\section{On-resistance drift from charge trapped over a drift region}

Electrons trapped in the dielectric above an n-type drift layer repel mobile electrons from that layer and raise its resistance. For a layer of length $L_d$, width $W$, mobility $\mu$ and fresh mobile sheet density $N_s$, a uniform trapped-electron density $N_t<N_s$ whose image charge lies entirely in the layer gives
\begin{equation}
\Delta R=\frac{L_d}{q\mu W N_s}\,\frac{N_t}{N_s-N_t}.
\label{eq:result}
\end{equation}
This page derives the formula from charge balance and current flow, then extends it to trapped holes, partial imaging and non-uniform trapping.

\subsection{Geometry, conventions and premises}

The coordinate $x$ runs along the current path, from the drain-side end of the layer at $x=0$ to the channel-side end at $x=L_d$. In an n-channel transistor with positive drain bias, conventional current flows towards increasing $x$. The coordinate $z$ points from the dielectric down into the semiconductor. The elementary charge is $q>0$, so an electron carries $-q$.

The symbol $N_t$ denotes the number of electrons per unit area added to traps since the fresh state. Charge that was already present in the fresh state is contained in the fresh value of $N_s$. The premises are:

\begin{enumerate}
\item The fresh mobile sheet density $N_s$ is uniform along the layer. The donors are fully ionised before and after trapping, and the layer contains no mobile holes.
\item The trapped charge is fully imaged in the layer. Trapping therefore leaves unchanged the vertical displacement field on a plane above the traps and on a plane below the layer, and it leaves unchanged the net lateral displacement flux out of each column between these planes.
\item The mobility $\mu$ is the same at every depth and position, and trapping does not alter it.
\item The electron quasi-Fermi potential varies along $x$ but not over the depth or width of the layer. The current is steady, and none leaves through the gate or the substrate.
\item Resistance is defined in the limit of small drain voltage, at fixed gate bias and temperature. The mobile density is then the density at zero current.
\end{enumerate}

\subsection{Step 1: charge balance fixes the mobile density}

Take a vertical column of unit area between a plane $z_1$ above the traps and a plane $z_2$ below the layer. Integrating Gauss's law, $\nabla\cdot\mathbf D=\rho$, over the depth gives
\begin{equation}
D_z(z_2)-D_z(z_1)+\frac{\partial}{\partial x}\int_{z_1}^{z_2}D_x\,dz=\sigma ,
\label{eq:gauss}
\end{equation}
where $\sigma$ is the total charge per unit area in the column. There is no term in the width direction because the structure is uniform across its width.

Write \eqref{eq:gauss} once for the fresh state and once for the aged state, and subtract. By premise 2, the left-hand side does not change. Hence $\sigma$ does not change either.

Let $N$ be the mobile sheet density after trapping. The traps have gained the charge $-qN_t$, the mobile electrons have changed their charge by $-q(N-N_s)$, and the donor charge is the same as before. The balance is therefore
\begin{equation}
-qN_t-q(N-N_s)=0
\quad\Longrightarrow\quad
N=N_s-N_t .
\label{eq:balance}
\end{equation}
Each trapped electron removes one mobile electron from the layer below it. A conducting layer needs $N>0$, which is the condition $N_t<N_s$.

A simple depth profile makes this concrete. Let the fresh layer have thickness $t$ and uniform donor density $N_D$, with one mobile electron per donor, so that $N_s=N_Dt$. Describe the aged layer by a sharp depletion edge at depth $y$ below its upper surface. The exposed donors supply the positive image charge, so $qN_Dy=qN_t$ and $y=N_t/N_D$. The remaining electrons number
\begin{equation}
N=\int_{y}^{t}N_D\,dz=N_Dt-N_t=N_s-N_t ,
\label{eq:depletion}
\end{equation}
in agreement with \eqref{eq:balance}. The derivation below needs the sheet density and not the shape of this profile.

\subsection{Step 2: current flow fixes the resistance}

Let $n(x,z)$ be the electron density per unit volume and $\varphi(x)$ the electron quasi-Fermi potential. The drift-diffusion current density along $x$ is
\begin{equation}
J_x=-q\mu n\,\frac{d\varphi}{dx}.
\label{eq:current-density}
\end{equation}
This form contains both drift and diffusion. It therefore remains usable where the electron density varies with position.

Integrate over the width and depth. Since $\mu$ and $d\varphi/dx$ do not depend on $z$, they leave the depth integral, and the remaining integral is $N(x)=\int n\,dz$:
\begin{equation}
I=-q\mu W N(x)\frac{d\varphi}{dx}.
\label{eq:current}
\end{equation}
The depth at which electrons were removed has dropped out.

By premise 4, $I$ has the same value at every $x$. Solving \eqref{eq:current} for $d\varphi/dx$ and integrating from one end to the other gives the voltage across the layer,
\begin{equation}
V=\varphi(0)-\varphi(L_d)=I\int_0^{L_d}\frac{dx}{q\mu W N(x)} .
\label{eq:voltage}
\end{equation}
The resistance is consequently
\begin{equation}
R=\frac{V}{I}=\frac{1}{q\mu W}\int_0^{L_d}\frac{dx}{N(x)} .
\label{eq:general-r}
\end{equation}

In the fresh state $N=N_s$, and the integral gives
\begin{equation}
R_0=\frac{L_d}{q\mu W N_s}.
\label{eq:fresh}
\end{equation}
After uniform trapping, $N=N_s-N_t$, so
\begin{equation}
R=\frac{L_d}{q\mu W(N_s-N_t)} .
\label{eq:aged}
\end{equation}

\subsection{Step 3: subtract the two resistances}

The drift is the difference between \eqref{eq:aged} and \eqref{eq:fresh}. Placing the two fractions over a common denominator gives
\begin{align}
\Delta R
&=\frac{L_d}{q\mu W}\left(\frac{1}{N_s-N_t}-\frac{1}{N_s}\right)\nonumber\\
&=\frac{L_d}{q\mu W}\,\frac{N_s-(N_s-N_t)}{N_s(N_s-N_t)}
=R_0\,\frac{N_t}{N_s-N_t},
\label{eq:subtraction}
\end{align}
which is \eqref{eq:result}.

With the trapped fraction $\nu=N_t/N_s$, the relative drift is
\begin{equation}
\frac{\Delta R}{R_0}=\frac{\nu}{1-\nu}=\nu+\frac{\nu^2}{1-\nu},
\qquad 0<\nu<1 .
\label{eq:relative}
\end{equation}
The first term is the linear estimate $\Delta R\approx R_0\nu$. The second term is positive, so the linear estimate is too small. Dividing the second term by the full relative drift gives $\nu$: the linear estimate misses the fraction $\nu$ of the drift.

Step 3 gives the relative drift $\Delta R/R_0$ for uniform electron trapping, which is plotted against the trapped fraction $\nu$ together with the linear estimate. The two curves start out together and separate as $\nu$ grows. At $\nu=1/2$ the full drift is already twice the linear estimate.

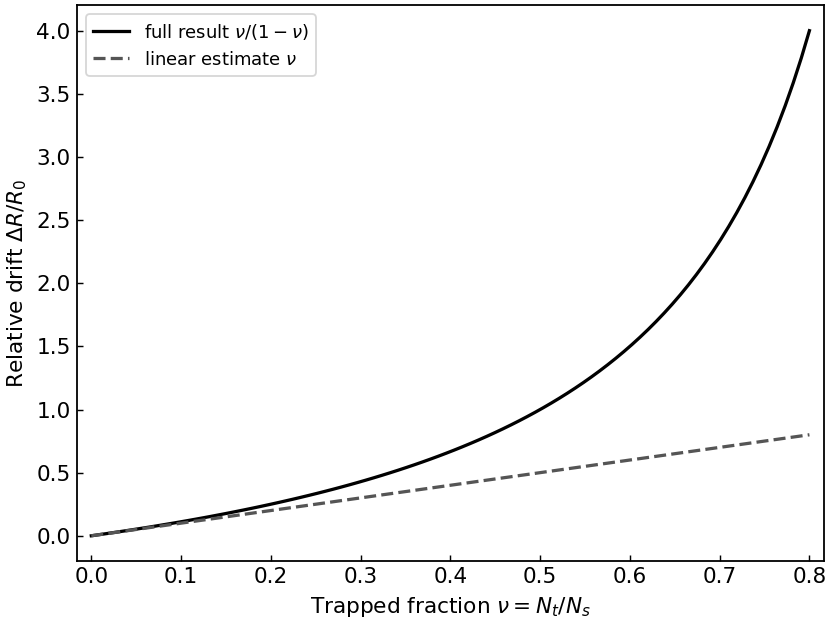

The sensitivity to further trapping follows by differentiating \eqref{eq:aged}:
\begin{equation}
\frac{dR}{dN_t}=R_0\,\frac{N_s}{(N_s-N_t)^2}.
\label{eq:sensitivity}
\end{equation}
It grows with $N_t$, because each further electron is removed from a smaller remaining population.

Relation \eqref{eq:relative} can also be inverted. Multiplying by $1-\nu$ and collecting the terms in $\nu$ gives
\begin{equation}
N_t=N_s\,\frac{\Delta R}{R_0+\Delta R}.
\label{eq:inverse}
\end{equation}
Under the stated premises, a measured drift of the layer resistance thus determines the trapped density once $N_s$ and $R_0$ are known.

\subsection{Trapped holes and partial imaging}

Let $P_t$ holes per unit area be trapped instead of electrons. The trap charge changes by $+qP_t$, and the balance becomes
\begin{equation}
qP_t-q(N-N_s)=0
\quad\Longrightarrow\quad
N=N_s+P_t .
\label{eq:hole-balance}
\end{equation}
Inserting this density into \eqref{eq:general-r} and subtracting $R_0$ gives
\begin{equation}
\Delta R_h=-R_0\,\frac{P_t}{N_s+P_t}.
\label{eq:holes}
\end{equation}
This is \eqref{eq:result} with $N_t$ replaced by $-P_t$. The resistance falls.

Equal densities of trapped electrons and trapped holes do not give equal magnitudes of drift. For $P_t=N_t=\nu N_s$,
\begin{equation}
\frac{\Delta R-|\Delta R_h|}{R_0}
=\frac{\nu}{1-\nu}-\frac{\nu}{1+\nu}
=\frac{2\nu^2}{1-\nu^2}>0 .
\label{eq:asymmetry}
\end{equation}
The electron-induced rise is the larger of the two. If both species are trapped at the same positions, their charges add before the balance is solved, and $N=N_s-N_t+P_t$.

Suppose next that premise 2 is relaxed, and that only a fraction $f$ of the image charge of trapped electrons lies in the layer, with $0<f\le1$. The rest lies on another conductor, such as the gate. The mobile electrons then supply the image charge $qfN_t$, so $N=N_s-fN_t$. Repeating Step 3 gives
\begin{equation}
\Delta R=R_0\,\frac{fN_t}{N_s-fN_t},\qquad fN_t<N_s .
\label{eq:partial}
\end{equation}
Full imaging is the case $f=1$. It gives the largest drift for a given $N_t<N_s$, because \eqref{eq:partial} increases with $f$.

\subsection{Trapping over part of the length}

Let the trapped density depend on position, with $N_t(x)<N_s$ everywhere, and let premise 2 hold for each column. Then $N(x)=N_s-N_t(x)$, and \eqref{eq:general-r} gives
\begin{equation}
\Delta R=\frac{1}{q\mu W}\int_0^{L_d}
\left[\frac{1}{N_s-N_t(x)}-\frac{1}{N_s}\right]dx .
\label{eq:nonuniform}
\end{equation}

To compare this with uniform trapping, let $\bar N_t$ be the average of $N_t(x)$ over the length. Direct algebra confirms the identity
\begin{equation}
\frac{1}{N_s-N_t}=\frac{1}{N_s-\bar N_t}
+\frac{N_t-\bar N_t}{(N_s-\bar N_t)^2}
+\frac{(N_t-\bar N_t)^2}{(N_s-N_t)(N_s-\bar N_t)^2}.
\label{eq:convex}
\end{equation}
On integration over the length, the middle term vanishes by the definition of $\bar N_t$. The last term is never negative. For a fixed total number of trapped electrons, uniform trapping therefore gives the smallest drift.

As a model of localised damage, place all trapped electrons uniformly in a patch of length $sL_d$, with $0<s\le1$. The balance is applied on each side of the patch edge up to the edge itself. The density in the patch is $\bar N_t/s$, and it must stay below $N_s$. With $\nu=\bar N_t/N_s$, this condition reads $\nu<s$. Adding the resistances of the damaged and undamaged parts gives
\begin{equation}
\frac{R}{R_0}=\frac{s}{1-\nu/s}+(1-s)
=\frac{s^2}{s-\nu}+1-s .
\label{eq:patch-total}
\end{equation}
Subtracting 1 leaves
\begin{equation}
\frac{\Delta R_{\mathrm{patch}}}{R_0}
=\frac{s^2-s(s-\nu)}{s-\nu}
=\frac{s\nu}{s-\nu}.
\label{eq:patch}
\end{equation}
For $s=1$ this returns \eqref{eq:relative}. Its derivative with respect to $s$ is $-\nu^2/(s-\nu)^2$, so shrinking the patch at a fixed number of trapped electrons raises the drift.

\subsection{From layer resistance to on-resistance}

The transistor's on-resistance is the sum $R_{\mathrm{on}}=R_{\mathrm{rest}}+R$, where $R_{\mathrm{rest}}$ contains the channel, the source side and the contacts. If trapping leaves $R_{\mathrm{rest}}$ unchanged, the on-resistance drifts by the same $\Delta R$ as the layer.

At fixed small drain voltage, the current is inversely proportional to the on-resistance. Its relative change is
\begin{equation}
\frac{\Delta I}{I_0}
=\frac{R_{\mathrm{rest}}+R_0}{R_{\mathrm{rest}}+R_0+\Delta R}-1
=-\frac{\Delta R}{R_{\mathrm{rest}}+R_0+\Delta R}.
\label{eq:current-loss}
\end{equation}

\subsection{Numerical illustration: the n$^-$ extension of a lightly doped drain}

Consider a model transistor whose drain-side n$^-$ extension is the drift layer. Electrons are trapped in the spacer dielectric above it. The extension has length $L_d=$ 100 nm and width $W=$ 1000 nm. The following values are assumed:

\begin{itemize}
\item donor density $N_D=$ 0.001 nm$^{-3}$ and layer thickness $t=$ 50 nm;
\item electron mobility $\mu=$ 200 cm$^2$\,V$^{-1}$\,s$^{-1}$;
\item trapped-electron density $N_t=$ 0.01 nm$^{-2}$, fully imaged in the extension;
\item resistance of the rest of the transistor $R_{\mathrm{rest}}=$ 3000 $\Omega$.
\end{itemize}

With one mobile electron per donor, the fresh sheet density is $N_s=N_Dt=$ 0.0500 nm$^{-2}$. The trapped fraction is $\nu=$ 0.200, which satisfies $\nu<1$. In the sharp-edge profile, the depletion depth is $N_t/N_D=$ 10 nm.

Equation \eqref{eq:fresh} gives the fresh extension resistance $R_0=$ 624 $\Omega$. Equation \eqref{eq:result} then gives
\begin{equation}
\Delta R=156\ \Omega .
\end{equation}
The linear estimate $R_0\nu$ would give 125 $\Omega$. Trapped holes of the same areal density would instead lower the resistance by 104 $\Omega$, according to \eqref{eq:holes}.

If the same number of electrons sits in a patch covering an assumed fraction $s=$ 0.5 of the length, \eqref{eq:patch} gives a rise of 208 $\Omega$, which exceeds the value for uniform trapping.

For uniform electron trapping, the on-resistance of the model transistor rises from 3624 $\Omega$ to 3780 $\Omega$. By \eqref{eq:current-loss}, its drain current at fixed small drain voltage falls by 4.13\,\%.